Dear colleague,

A hindered rotor has a weak-barrier and a strong-barrier regime, and one ratio decides between them. Below I derive both limits, a guaranteed radius of convergence for the weak one, and numbers for a model of disilane, Si₂H₆.

1. MODEL AND SCALING

Two rigid, equal SiH₃ tops turn about a common axis. Let φ be their relative angle, I the moment of inertia of one top, and V₃ the barrier. I keep the threefold term of the potential and require wave functions of period 2π in φ:

  H = −F d²/dφ² + (V₃/2)(1 − cos 3φ),  F = ħ²/I.

The reduced moment of two equal tops is I/2, so ħ²/(2·I/2) gives this F. Both F and V₃ are energies, so every level has the form F times a function of V₃/F. Set

  g = V₃/(2F),  b = √(V₃/F) = √(2g),  E = F(ε + g),

where ε is an eigenvalue of H₀ + gV with H₀ = −d²/dφ² and V = −cos 3φ. The norm of V is ‖V‖ = 1, and H₀ has the levels m² with m an integer.

V changes m by ±3. The problem therefore splits into sectors:
  A even: 1, cos 3φ, cos 6φ, …
  A odd: sin 3φ, sin 6φ, …
  E (two mirror copies): exp(imφ) with m ≡ 1, or m ≡ −1, modulo 3.
Within each sector every level of H₀ is simple.

2. THE PROJECTOR AND ITS RADIUS

Let λ be a level of H₀ at distance d from the rest of the spectrum. Draw a circle of radius d/2 around λ, counterclockwise, and write R₀(z) = (z − H₀)⁻¹. The Riesz projector is

  P(g) = (1/2πi) ∮ (z − H₀ − gV)⁻¹ dz.

The second resolvent identity reads R = R₀ + g R₀VR. Iterated, it gives

  R = R₀ + g R₀VR₀ + g² R₀VR₀VR₀ + …

H₀ is self-adjoint and each point of the circle is at least d/2 from its spectrum, so ‖R₀‖ = 2/d there. The series converges uniformly on the circle, for complex g too, if

  |g| ‖V‖ < d/2.

With r = 2|g|‖V‖/d, the terms of P beyond order N sum to at most r^(N+1)/(1 − r) in norm.

The factor 1/2 cannot be improved if d and ‖V‖ are all one knows. Two levels 0 and d, coupled by g, have energies d/2 ± √(d²/4 + g²), with branch points at g = ±id/2.

For a degenerate level, P and the sum of the group's energies have convergent series in this disc. The individual energies follow from the finite matrix of H₀ + gV on the range of P, and their separate series may have a smaller radius. Here the sectors remove that difficulty, because each level is simple in its own sector.

In laboratory units the condition becomes V₃ < dF: the barrier must be lower than the free-rotor gap within the sector. For the ground level, the full spectrum has d = 1, but the A-even sector has d = 9. Symmetry thus raises the guaranteed range from V₃ < F to V₃ < 9F.

3. WEAK BARRIER

The summed shift of a group is (1/2πi) ∮ (z − λ) tr R(z) dz. At second order the trace contains |V_jk|²/[(z − λ_j)²(z − λ_k)]. A residue at λ survives when j lies in the group and k outside, so

  second-order shift = g² Σ |V_jk|²/(λ − λ_k).

For a plane wave m that is not a multiple of 3, the neighbours m ± 3 each have |V_jk|² = 1/4, and

  ε = m² + g²/[2(4m² − 9)] + …

For the ground level, the constant couples to cos 3φ with |V_jk|² = 1/2, which gives −g²/18. To reach fourth order, keep the states 1, cos 3φ and cos 6φ. Their secular equation is

  ε[(ε − 9)(ε − 36) − g²/4] − (g²/2)(ε − 36) = 0.

The next state, cos 9φ, first enters at order g⁶. Inserting a power series gives

  ε₀ = −g²/18 + 7g⁴/(4·18³) + …,
  E₀ = V₃/2 − V₃²/(72F) + …

The free pair m = ±3 splits at second order:
  cos 3φ: ε = 9 + 5g²/108
  sin 3φ: ε = 9 − g²/108
The separation is g²/18. The sum of the two shifts, g²/27, is what the group formula gives for the undivided pair.

The remainder of the ground-level series can be bounded. For |g| < 9/2 the perturbed level stays inside the circle, so |ε₀| < 9/2. Cauchy's estimate then bounds the coefficient of gⁿ by (9/2)(2/9)ⁿ. Shifting φ by π/3 reverses the sign of g, so odd orders vanish. After the g⁴ term the error is at most (9/2) r⁶/(1 − r²), with r = 2|g|/9.

4. HOW FAR CAN THE GROUND SERIES REACH?

Truncate the A-even sector to 1, cos 3φ, cos 6φ and cos 9φ. Put ε = 9e and take g imaginary, g² = −81t. The secular equation is

  t²/8 + Bt + C = 0,
  B = [e(e − 1) + e(e − 9) + 2(e − 4)(e − 9)]/4,
  C = e(e − 1)(e − 4)(e − 9).

For 0 < e < 1, C is negative and there is one positive root t(e). It vanishes at e = 0 and e = 1, and its maximum is t* = 0.539. The series for e has real coefficients, so it would give a real e for every t inside its radius. Starting from e = 0, this e cannot leave the interval while t > 0, and no e in the interval belongs to t > t*. Hence the radius of the truncated model is at most 9√t* = 6.61. The projector bound guarantees 9/2 for the same model. Its series therefore stops converging somewhere between V₃ = 9F and V₃ = 13.2 F.

5. STRONG BARRIER

For large b and fixed n, expand around a minimum:

  −g cos 3φ = −g + (9g/2)φ² − (27g/8)φ⁴ + …

The quadratic part gives an oscillator with energies (2n + 1)a, where a = 3b/2. With ⟨φ⁴⟩ = 3(2n² + 2n + 1)/(4a²), the quartic term shifts the level by an amount independent of b:

  E_n = F[(3b/2)(2n + 1) − (9/16)(2n² + 2n + 1) + O(1/b)].

The O(1/b) follows from the scaling φ ~ a^(−1/2): the sextic term and the second-order quartic term both have that size. The first torsional transition is then

  E₁ − E₀ = 3√(FV₃) − 9F/4 + …

Tunnelling among the three wells splits each level. For n = 0, a function localised in the well at φ = 0 is

  ψ = (a/π)^(1/4) exp[−(2b/3)(1 − cos(3φ/2))]/cos(3φ/4).

Substitution shows that it satisfies the wave equation at orders b² and b, and near φ = 0 it becomes the normalised oscillator state. At the barrier top, φ = π/3, one has ψ² = 2√(a/π) exp(−4b/3) and ψ′ = −bψ to leading order.

Now compare ψ with the symmetric combination of three such functions, which has zero slope at the barrier top. Integrating the Wronskian identity over one well shifts the symmetric level by −4b ψ²(π/3). Call this −2t₀. A ring of three wells with hopping amplitude −t₀ has the levels −2t₀, t₀, t₀. The E level therefore lies above the A level by

  δ = 3Ft₀ = 12Fb √(3b/2π) exp(−4b/3).

At fixed F this gives d ln δ/d ln V₃ = 3/4 − 2b/3.

6. CROSSOVERS

(a) Ground level. The leading laws V₃/2 and (3/2)√(FV₃) meet at V₃ = 9F, or b = 3. That is also the edge of the guaranteed weak-barrier disc.

(b) Excited levels, from below. The phase-space rule for one well, taken at the barrier top, gives n + 1/2 = 4b/(3π). This estimates where the localised ladder ends.

(c) Excited levels, from above. The free-rotor energy F(m² + g) equals V₃ at m = √g. The convergence guarantee comes later. For A levels with m = 6, 9, 12, … the gap is d = 6m − 9, so one needs m > (V₃/F + 9)/6. For E levels d = 2m + 1 if m = 3k + 1, and d = 2m − 1 if m = 3k + 2. The guaranteed m thus grows in proportion to g, while the barrier crossing grows as √g. Far above the barrier the correction to F(m² + g) falls as V₃²/(32Fm²).

(d) Inertia at fixed V₃. Since F ∝ 1/I, light tops approach the weak regime and heavy tops the strong one. There the transition falls as I^(−1/2), and the tunnelling exponent grows as I^(1/2).

7. NUMBERS FOR THE DISILANE MODEL

I assume that each hydrogen sits 1.4 Å from the axis and that V₃ = 50 meV. The inertia is I = 3Mρ², with ρ that distance and M the atomic mass, 1.008 amu for H and 2.014 amu for D. Deuteration replaces all six hydrogens and leaves ρ and V₃ unchanged. These results belong to the model. "Diagonalised" means 31 plane waves per sector. The transition is taken between the means (A + 2E)/3, in which the ring splitting cancels.

Si₂H₆ model
  F = 0.705 meV, g = 35.4, b = 8.42
  E₁ − E₀: formula 16.2 meV, diagonalised 16.0 meV
  δ: formula 0.00190 meV, diagonalised 0.00175 meV

Si₂D₆ model
  F = 0.353 meV, g = 70.8, b = 11.9
  E₁ − E₀: formula 11.8 meV, diagonalised 11.7 meV
  δ: formula 1.54 × 10⁻⁵ meV, diagonalised 1.45 × 10⁻⁵ meV

Both models lie on the strong side of b = 3. For Si₂H₆ the ladder estimate ends at n + 1/2 = 3.57. The logarithmic slope of δ against V₃ is −4.86, so the splitting responds to the barrier more steeply than the transition does.

The free-rotor series returns at high m. In the A sectors its guarantee begins at m = 15. The second-order shift there is 0.497 meV, against 0.498 meV diagonalised.

To see the weak regime at the ground level, keep the Si₂H₆ value of F and assume a barrier of 3 meV. Then g = 2.13, inside the disc of radius 9/2. The series through g⁴ gives E₀ = 1.327 meV, and diagonalisation gives 1.327 meV. The guaranteed error bound is 0.0456 meV.

The ground-level energy E₀ is plotted against the barrier V₃, with F held at the Si₂H₆ value of 0.705 meV, as diagonalised, from the series through g⁴, and from the strong-barrier formula for n = 0 without tunnelling. The series stays close to the diagonalised level up to the edge of the guaranteed disc, V₃ = 9F = 6.35 meV, and climbs away from it at higher barriers. There the strong-barrier formula takes over, approaching the diagonalised level from above.

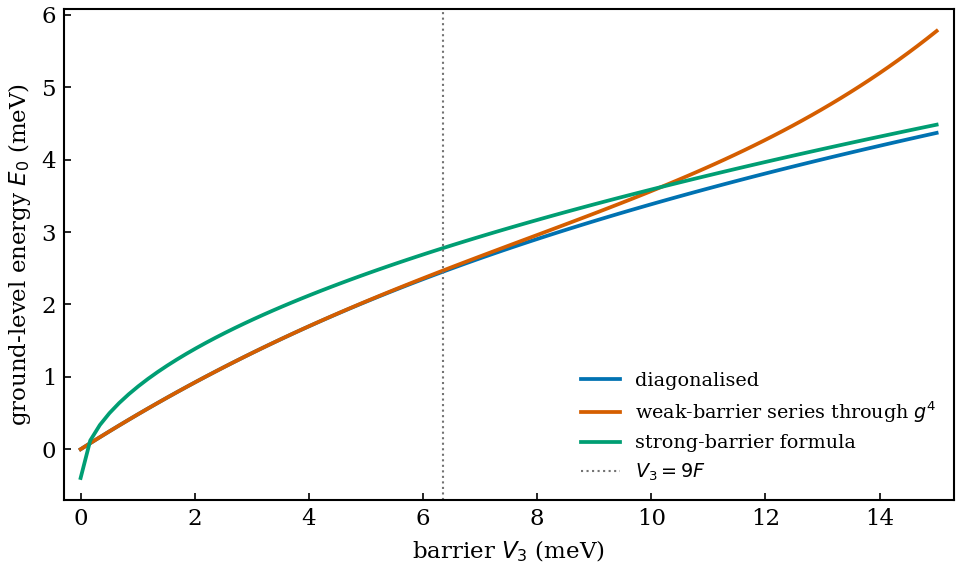

For planning a measurement on such a rotor, the two observables divide the work. The transition fixes mainly the product FV₃, and δ fixes the ratio V₃/F through its exponent. Together they determine both parameters of the model.